# Connected-cluster theorem for the cluster-correlation expansion

## Statement

A qubit dephases in a finite bath of nuclear spins. Let $L_C(t)$ be the coherence that the qubit would have if the bath consisted of the cluster $C$ alone, and let $\tilde L_C(t)$ be the irreducible factor of that cluster, both defined below. Assume pure dephasing, pairwise bath interactions and an initial state without correlations.

**(a) Disconnected clusters.** If $C$ is the union of two non-empty, disjoint parts with no interaction between them, then
$$\tilde L_C(t)=1 .$$

**(b) Exact truncation.** If every connected component of the bath has at most $M$ spins, the product of the irreducible factors of all clusters with at most $M$ spins equals the full coherence:
$$L(t)=\prod_{|C|\le M}\tilde L_C(t).$$

Both statements hold at every time at which no cluster coherence vanishes. The remaining times are isolated, and there (b) holds as a limit.

**(c) Isolated pairs.** For the Hahn echo of a bath of isolated $^{29}$Si pairs and lone $^{29}$Si spins, in the model of the section on pairs, $M=2$ is exact and
$$L(2\tau)=\prod_{\text{pairs}}\left[1-\frac{4d^2\Delta^2}{(d^2+\Delta^2)^2}\,\sin^4\!\left(\frac{\sqrt{d^2+\Delta^2}\;\tau}{4}\right)\right],$$
where $d$ is the dipolar coupling within a pair and $\Delta$ the difference of its two hyperfine couplings, both as angular frequencies.

## Premises and definitions

Hamiltonians are divided by $\hbar$ and are thus angular frequencies.

**Pure dephasing.** The qubit states $|0\rangle$ and $|1\rangle$ are conserved between pulses:
$$H=|0\rangle\langle0|\otimes H_0+|1\rangle\langle1|\otimes H_1 .$$
The qubit's own splitting gives a phase that does not depend on the bath, and it is left out of $H_0$ and $H_1$.

**Pairwise interactions.** For $\alpha=0,1$,
$$H_\alpha=\sum_i h_i^{(\alpha)}+\sum_{i<j}v_{ij}^{(\alpha)},$$
where $h_i^{(\alpha)}$ acts on spin $i$ and $v_{ij}^{(\alpha)}$ on spins $i$ and $j$. Each spin has a finite number of states, and the Hamiltonians do not depend on time.

**Uncorrelated initial state.** The qubit starts in $(|0\rangle+|1\rangle)/\sqrt2$, in a product with the bath state $\rho=\bigotimes_i\rho_i$.

**Pulses.** Ideal instantaneous pulses $|0\rangle\langle1|+|1\rangle\langle0|$ act at fixed fractions of the total time $t$. The part of the state that starts in $|0\rangle$ then drives the bath with $H_0,H_1,H_0,\dots$ in turn, which gives the propagator $V_0$. The part that starts in $|1\rangle$ drives it with $H_1,H_0,H_1,\dots$, which gives $V_1$. The off-diagonal element of the qubit's density matrix between the two parts is $\tfrac12\mathrm{Tr}(V_0\rho V_1^\dagger)$. Divided by its initial value, it is the coherence
$$L(t)=\mathrm{Tr}\left(\rho\,V_1^\dagger V_0\right).$$

**Cluster coherence.** A cluster $C$ is any subset of the bath $B$. Its Hamiltonians $H_\alpha^C$ keep the terms $h_i^{(\alpha)}$ and $v_{ij}^{(\alpha)}$ whose spins all lie in $C$. With $\rho_C=\bigotimes_{i\in C}\rho_i$ and the same pulses,
$$L_C(t)=\mathrm{Tr}_C\left(\rho_C\,V_1^{C\dagger}V_0^C\right),\qquad L_\emptyset=1,\qquad L_B=L .$$

**Irreducible factor.** The factors are defined recursively by
$$\tilde L_\emptyset=1,\qquad \tilde L_C=\frac{L_C}{\prod_{C'\subsetneq C}\tilde L_{C'}} .$$
Multiplying out gives $\prod_{C'\subseteq C}\tilde L_{C'}=L_C$ for every $C$, and for $C=B$ the full coherence.

**Connectivity.** Spins $i$ and $j$ are linked if $v_{ij}^{(0)}$ or $v_{ij}^{(1)}$ is non-zero. An interaction mediated by the qubit and present in one branch alone therefore counts as a link. A cluster is disconnected if it splits into two non-empty parts without a link between them. The connected components of the bath are its maximal connected clusters.

**Regular times.** A time is regular if $L_C(t)\neq0$ for all $C\subseteq B$. At regular times every division above is defined. Each $L_C$ is the trace of a finite product of matrix exponentials, with exponents proportional to $t$, so it is an analytic function of $t$. Since $L_C(0)=1$, it does not vanish identically and its zeros are isolated. The bath has finitely many clusters, so the times that are not regular are isolated too.

## Proof

### Step 1: the coherence of a disconnected cluster factorises

Let $C=P\cup Q$ with $P$ and $Q$ disjoint and not linked. No term of $H_\alpha^C$ acts on both parts, so
$$H_\alpha^C=H_\alpha^P\otimes\mathbb 1+\mathbb 1\otimes H_\alpha^Q .$$
The two terms commute, and for each interval $s$ between pulses
$$e^{-iH_\alpha^C s}=e^{-iH_\alpha^P s}\otimes e^{-iH_\alpha^Q s}.$$
A product of such tensor products is again a tensor product. Hence $V_0^C=V_0^P\otimes V_0^Q$ and $V_1^C=V_1^P\otimes V_1^Q$. The initial state gives $\rho_C=\rho_P\otimes\rho_Q$, and the trace of a tensor product is the product of the traces:
$$L_C=L_P\,L_Q .$$
The same holds for every subset $D\subseteq C$. It is the union of $X=D\cap P$ and $Y=D\cap Q$, which are not linked either, so $L_D=L_XL_Y$. If $X$ or $Y$ is empty, the relation holds because $L_\emptyset=1$.

### Step 2: the recursion in closed form

At regular times the recursion is solved by
$$\tilde L_C=\prod_{D\subseteq C}L_D^{\,(-1)^{|C|-|D|}} .$$
To prove this, call the right-hand side $R_C$ and multiply $R_{C'}$ over all $C'\subseteq C$. A given $L_D$ then appears with the exponent
$$\sum_{D\subseteq C'\subseteq C}(-1)^{|C'|-|D|}=\sum_{k=0}^{n}\binom nk(-1)^k=(1-1)^n,\qquad n=|C|-|D| ,$$
because $C'$ arises from $D$ by adding $k$ of the $n$ remaining spins. The exponent is 1 for $D=C$ and 0 for every smaller $D$, so $\prod_{C'\subseteq C}R_{C'}=L_C$. The factors $\tilde L_C$ obey the same relation. That relation fixes the factor of each cluster once the factors of its proper subsets are known, so induction on the cluster size gives $R_C=\tilde L_C$.

All exponents are $+1$ or $-1$. No logarithm of a complex coherence is taken, and no choice of branch enters.

### Step 3: the irreducible factor of a disconnected cluster is 1

Let $C=P\cup Q$ as in Step 1, with both parts non-empty. Each subset of $C$ corresponds to one pair $X\subseteq P$, $Y\subseteq Q$. Steps 1 and 2 give
$$\tilde L_C=\prod_{X\subseteq P}\;\prod_{Y\subseteq Q}\left(L_XL_Y\right)^{(-1)^{|P|-|X|}(-1)^{|Q|-|Y|}} .$$
For a fixed $X$, the total exponent of $L_X$ is
$$(-1)^{|P|-|X|}\sum_{Y\subseteq Q}(-1)^{|Q|-|Y|}=(-1)^{|P|-|X|}(1-1)^{|Q|}=0 ,$$
since $|Q|\ge1$. The exponent of each $L_Y$ vanishes in the same way, since $|P|\ge1$. Hence $\tilde L_C=1$, which is (a).

The smallest case with an interaction inside one part shows the cancellation. Let spins 1 and 2 be linked and spin 3 be isolated. Then
$$\tilde L_{123}=\frac{L_{123}\,L_1L_2L_3}{L_{12}\,L_{13}\,L_{23}}=\frac{(L_{12}L_3)\,L_1L_2L_3}{L_{12}\,(L_1L_3)(L_2L_3)}=1 .$$

### Step 4: truncation

Let every component of the bath have at most $M$ spins, and let $C$ be a cluster with more than $M$ spins. A connected cluster lies inside a single component, so $C$ is disconnected and $\tilde L_C=1$ by Step 3. In the full product these clusters can be dropped:
$$L=\prod_{C\subseteq B}\tilde L_C=\prod_{|C|\le M}\tilde L_C ,$$
which is (b) at regular times. At an isolated time $t_0$ that is not regular, the truncated product has the limit $L(t_0)$ as $t\to t_0$, because it equals the continuous function $L(t)$ at the regular times around $t_0$. $\blacksquare$

### What the premises do

*The condition in (b) is sufficient but not necessary.* Let all $h_i^{(\alpha)}$ and $v_{ij}^{(\alpha)}$ be built from the operators $I_{iz}$. Then $H_0^C$ and $H_1^C$ commute. In a Hahn echo both propagators are products of the same two commuting exponentials, so $V_0^C=V_1^C$ and $L_C=1$ for every cluster. Truncation at $M=1$ is then exact, however large the components are.

*The product state is needed.* Take two spins 1/2 without interaction, $H_0=-H_1=\tfrac12(A_1I_{1z}+A_2I_{2z})$ and no pulse. Let the initial state be the correlated mixture of $\uparrow\uparrow$ and $\downarrow\downarrow$ with equal weights, and use its reduced states for the single spins. Then $L_{12}=\cos[(A_1+A_2)t/2]$ and $L_i=\cos(A_it/2)$, so that
$$\frac{L_{12}}{L_1L_2}=1-\tan\frac{A_1t}{2}\,\tan\frac{A_2t}{2} .$$
For non-zero $A_1$ and $A_2$ this differs from 1 at general times, although the spins do not interact.

## Isolated $^{29}$Si pairs: derivation of (c)

**Model.** The bath consists of the $^{29}$Si nuclei in highly enriched silicon, each taken as a spin 1/2 in the state $\rho_i=\mathbb 1/2$. Each component is a pair or a lone spin. With a common nuclear Larmor frequency $\omega_n$ and hyperfine couplings $A_i$,
$$h_i^{(0)}=\left(\omega_n+\tfrac12A_i\right)I_{iz},\qquad h_i^{(1)}=\left(\omega_n-\tfrac12A_i\right)I_{iz}.$$
The interaction within a pair is the secular dipolar coupling, the same in both branches:
$$v_{12}=d\left[I_{1z}I_{2z}-\tfrac14\left(I_{1+}I_{2-}+I_{1-}I_{2+}\right)\right],\qquad d\neq0 .$$
The Hahn echo has one pulse at time $\tau$ and is read at $2\tau$, so $V_0=e^{-iH_1\tau}e^{-iH_0\tau}$ and $V_1=e^{-iH_0\tau}e^{-iH_1\tau}$.

**Single spins.** Here $h_i^{(0)}$ and $h_i^{(1)}$ commute, so $V_0=V_1$ and $L_i=1$. The irreducible factor of a linked pair is therefore its full coherence $L_{12}$.

**Parallel states of a pair.** Both $H_0$ and $H_1$ conserve $I_{1z}+I_{2z}$. On $\uparrow\uparrow$ and on $\downarrow\downarrow$ they are plain numbers, which commute. Each of these two states contributes 1 to $\mathrm{Tr}(V_1^\dagger V_0)$.

**Antiparallel states.** In the basis $\uparrow\downarrow,\ \downarrow\uparrow$ the Larmor terms cancel. With $\Delta=A_1-A_2$ and Pauli matrices $\sigma$,
$$H_{0}=-\frac d4+\frac14\left(-d\,\sigma_x+\Delta\,\sigma_z\right),\qquad H_{1}=-\frac d4+\frac14\left(-d\,\sigma_x-\Delta\,\sigma_z\right).$$
The number $-d/4$ gives the same phase in $V_0$ and $V_1$ and cancels in $V_1^\dagger V_0$. Define
$$\Omega=\sqrt{d^2+\Delta^2},\quad \varphi=\frac{\Omega\tau}4,\quad u=-\frac d\Omega,\quad w=\frac\Delta\Omega .$$
Since $u^2+w^2=1$, the exponentials without that phase are
$$E_\pm=\cos\varphi-i\sin\varphi\,(u\sigma_x\pm w\sigma_z),$$
with the upper sign for $H_0$. From $\sigma_x\sigma_z-\sigma_z\sigma_x=-2i\sigma_y$ follows
$$(u\sigma_x-w\sigma_z)(u\sigma_x+w\sigma_z)=u^2-w^2-2iuw\,\sigma_y .$$
Therefore
$$E_-E_+=p-iq\,\sigma_x+ig\,\sigma_y,\qquad E_+E_-=p-iq\,\sigma_x-ig\,\sigma_y ,$$
$$p=\cos^2\varphi-(u^2-w^2)\sin^2\varphi,\quad q=2u\sin\varphi\cos\varphi,\quad g=2uw\sin^2\varphi .$$
Unitarity requires $p^2+q^2+g^2=1$. The trace over this block is
$$\mathrm{Tr}\left[(E_+E_-)^\dagger E_-E_+\right]=2\left(p^2+q^2-g^2\right)=2\left(1-2g^2\right).$$

**Pair coherence.** With weight $\tfrac14$ for each of the four states,
$$L_{12}(2\tau)=\tfrac14\left[1+1+2(1-2g^2)\right]=1-g^2=1-\frac{4d^2\Delta^2}{(d^2+\Delta^2)^2}\sin^4\frac{\Omega\tau}{4} .$$
By (b) with $M=2$, the full coherence is the product of the factors of all single spins and all pairs. Single spins give 1, pairs without a link give 1 by (a), and linked pairs give $L_{12}$. This proves (c).

The prefactor $4d^2\Delta^2/(d^2+\Delta^2)^2$ is at most 1, because $(d^2-\Delta^2)^2\ge0$. It equals 1 if $|d|=|\Delta|$. A pair coherence can thus vanish if $|d|=|\Delta|$ and $\sin^2\varphi=1$, and in no other case.

## Numerical illustration

Take a model bath of four $^{29}$Si spins that form two isolated pairs, (1,2) and (3,4), with all couplings between the pairs set to zero. The assumed hyperfine couplings are $A_1=$ 8 ms$^{-1}$, $A_2=$ 5 ms$^{-1}$, $A_3=$ 4 ms$^{-1}$ and $A_4=$ 2.5 ms$^{-1}$. The assumed dipolar couplings are $d_{12}=$ 2 ms$^{-1}$ and $d_{34}=$ 1.2 ms$^{-1}$, and the assumed nuclear Larmor frequency is $\omega_n=$ 100 ms$^{-1}$. All are angular frequencies. The pulse comes at $\tau=$ 1 ms, and the echo is read at 2 ms.

| Quantity | Pair (1,2) | Pair (3,4) |
|---|---|---|
| $\Delta$ (ms$^{-1}$) | 3 | 1.50 |
| $\Omega$ (ms$^{-1}$) | 3.61 | 1.92 |
| $4d^2\Delta^2/\Omega^4$ | 0.852 | 0.952 |
| $\varphi=\Omega\tau/4$ (rad) | 0.901 | 0.480 |
| Irreducible factor | 0.67778 | 0.95664 |

In both pairs $|d|\neq|\Delta|$, so no cluster coherence vanishes and every time is regular. The bath has 15 non-empty clusters: 4 single spins, 6 pairs, 4 triples and the full set. The single spins have factor 1 because the echo refocuses them. The 4 unlinked pairs, the 4 triples and the full set have factor 1 because they are disconnected. Two factors remain, and the truncated products are

| Largest cluster size $M$ | $L(2\tau)$ |
|---|---|
| 1 | 1 |
| 2 | 0.648388 |
| 3 | 0.648388 |
| 4 | 0.648388 |

The trace over all 16 states of the four-spin bath, with the propagators of the full Hamiltonian, gives 0.648388. For these isolated pairs the expansion is complete at $M=2$.

The irreducible factor of each pair returns to 1 periodically, every 3.49 ms for pair (1,2) and every 6.54 ms for pair (3,4). The plot shows these two factors and their product, the full coherence $L(2\tau)$, against the pulse time $\tau$, with the hyperfine and dipolar couplings fixed at the values assumed above.

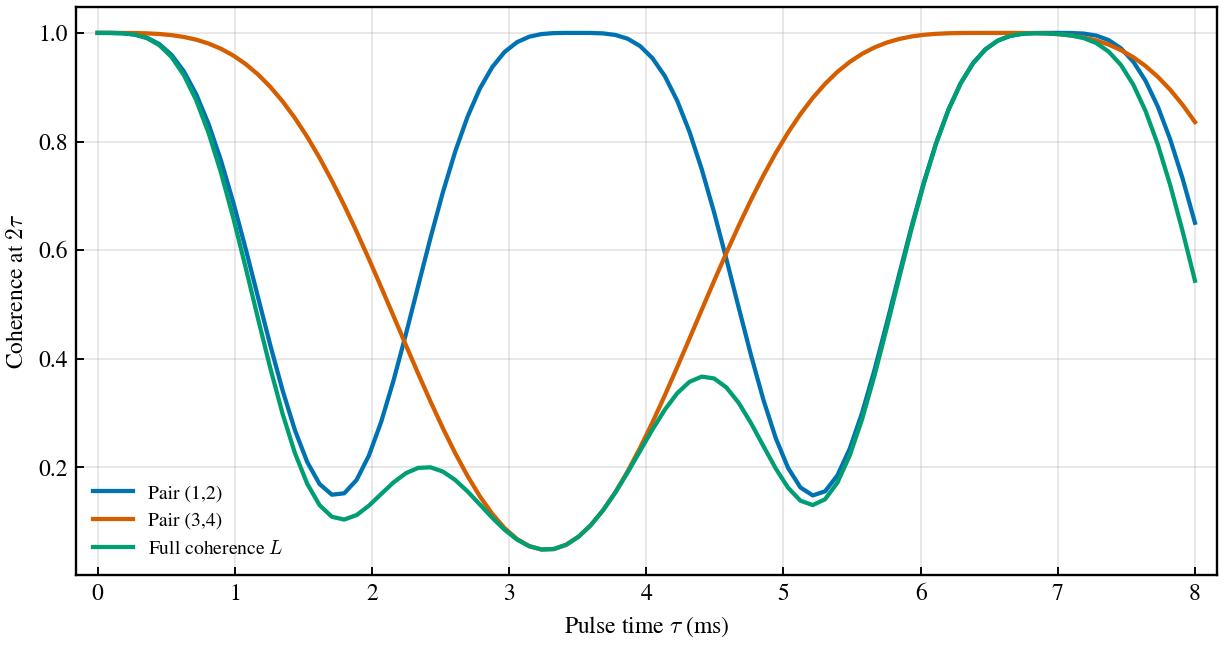

